## Why does a calorimetric flow sensor turn over at fixed heater power?

**Question**

I am modelling an isopropanol dosing line for wafer drying. A thin heater of fixed power $P$ sits at $x=0$, with temperature sensors at $x=\pm s$. For mean speed $U\ge 0$ towards $+x$, the one-dimensional formula is

$$\Delta T=T(s)-T(-s)=\frac{P\,e^{-qs}\sinh(us)}{kAq},\qquad u=\frac{U}{2D},\quad q=\sqrt{u^2+\frac1{l^2}} .$$

Here $A$ is the cross-section, $k$ the conductivity, $c_v$ the heat capacity per volume, $D=k/c_v$ and $l$ the wall-loss length. Is there a model I can solve by hand that has the same rise, turnover and $1/U$ fall?

My channel has a cross-section of 0.01 mm², a sensor distance $s$ of 0.2 mm and a heater power of 0.1 mW. For the model liquid and wall I assume a conductivity of 0.15 W/(m K), a heat capacity of 2 J/(cm³ K) and a wall-loss length of 0.25 mm.

**Answer**

Yes: three stirred cells, one for the heater and one for each sensor.

**The model.** Each cell has length $s$. Neighbours exchange heat through $G=kA/s$, each cell loses heat to the wall through $g=kAs/l^2$, and the flow carries heat at the rate $C=c_vAU$ times the temperature of the cell it leaves. Temperatures are measured from that of the wall and the incoming liquid, which are equal. Properties are constant, all of $P$ enters the middle cell, and the outer end faces do not conduct. In steady state

$$\begin{aligned}(G+g+C)T_-&=GT_0,\\ (2G+g+C)T_0&=P+(G+C)T_-+GT_+,\\ (G+g+C)T_+&=(G+C)T_0.\end{aligned}$$

Subtracting the first line from the third gives $\Delta T=T_+-T_-=CT_0/(G+g+C)$. Eliminating $T_\pm$ from the second line gives $T_0$, and hence

$$\boxed{\Delta T=\frac{PC}{C^2+(G+2g)C+g(g+3G)}}$$

**The turnover.** Dividing numerator and denominator by $C$ leaves $C+g(g+3G)/C$ plus a constant below the line. That sum is smallest at $C_*$, where

$$C_*=\sqrt{g(g+3G)},\qquad \Delta T_{\max}=\frac{P}{G+2g+2C_*}.$$

For small $C$, $\Delta T\simeq PC/[g(g+3G)]$, which is linear in $U$. For large $C$, $\Delta T\simeq P/C$, which falls as $1/U$.

**Comparison with your formula.** With the same constant properties, the continuous channel obeys

$$T''-2uT'-\frac{T}{l^2}=-\frac{P}{kA}\,\delta(x).$$

The solution that decays on both sides is $T=\dfrac{P}{2kAq}\,e^{ux-q|x|}$, and its difference between $\pm s$ is your expression.

- **Large flow:** $q-u\to0$, so $\Delta T\simeq P/(2kAu)=P/C$. The two models share this tail.
- **Small flow:** $\Delta T\simeq Psl\,e^{-s/l}u/(kA)$. This is also linear, but with another slope. With $r=s/l$, the three-cell slope divided by the continuum slope is $2e^{r}/[r(3+r^2)]$, here 1.53.

With your numbers:

| $U$ (mm/s) | Three cells, $\Delta T$ (K) | Continuum, $\Delta T$ (K) | Ratio |
|---|---|---|---|
| 0.005 | 0.0753 | 0.0499 | 1.51 |
| 0.5 | 2.49 | 3.24 | 0.767 |
| 50 | 0.0983 | 0.0995 | 0.988 |

The three-cell maximum is 2.50 K at 0.572 mm/s. Maximising the continuum formula numerically gives 3.41 K at 0.693 mm/s. The three cells thus reproduce both power laws and the turnover between them; the initial slope and the peak differ from those of the continuous channel.

The comparison of the three cells with the continuous channel is plotted as $\Delta T$ against $U$ on logarithmic axes, with $A=$ 0.01 mm², $s=$ 0.2 mm, $P=$ 0.1 mW, $k=$ 0.15 W/(m K), $c_v=$ 2 J/(cm³ K) and $l=$ 0.25 mm held fixed. The three-cell curve starts above the continuum curve, crosses it before the turnover and has the lower peak; at large $U$ the two merge into the same falling line.

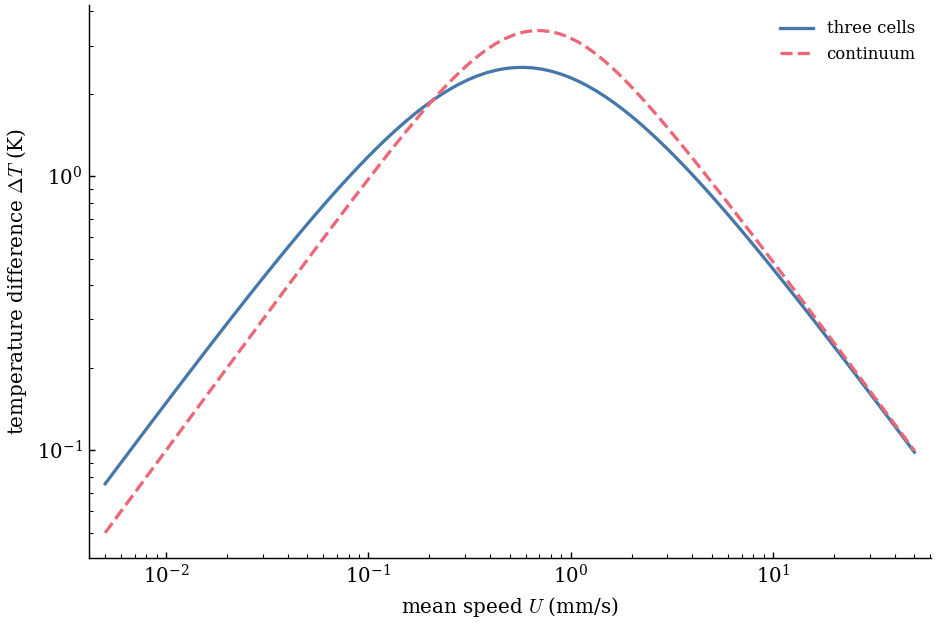

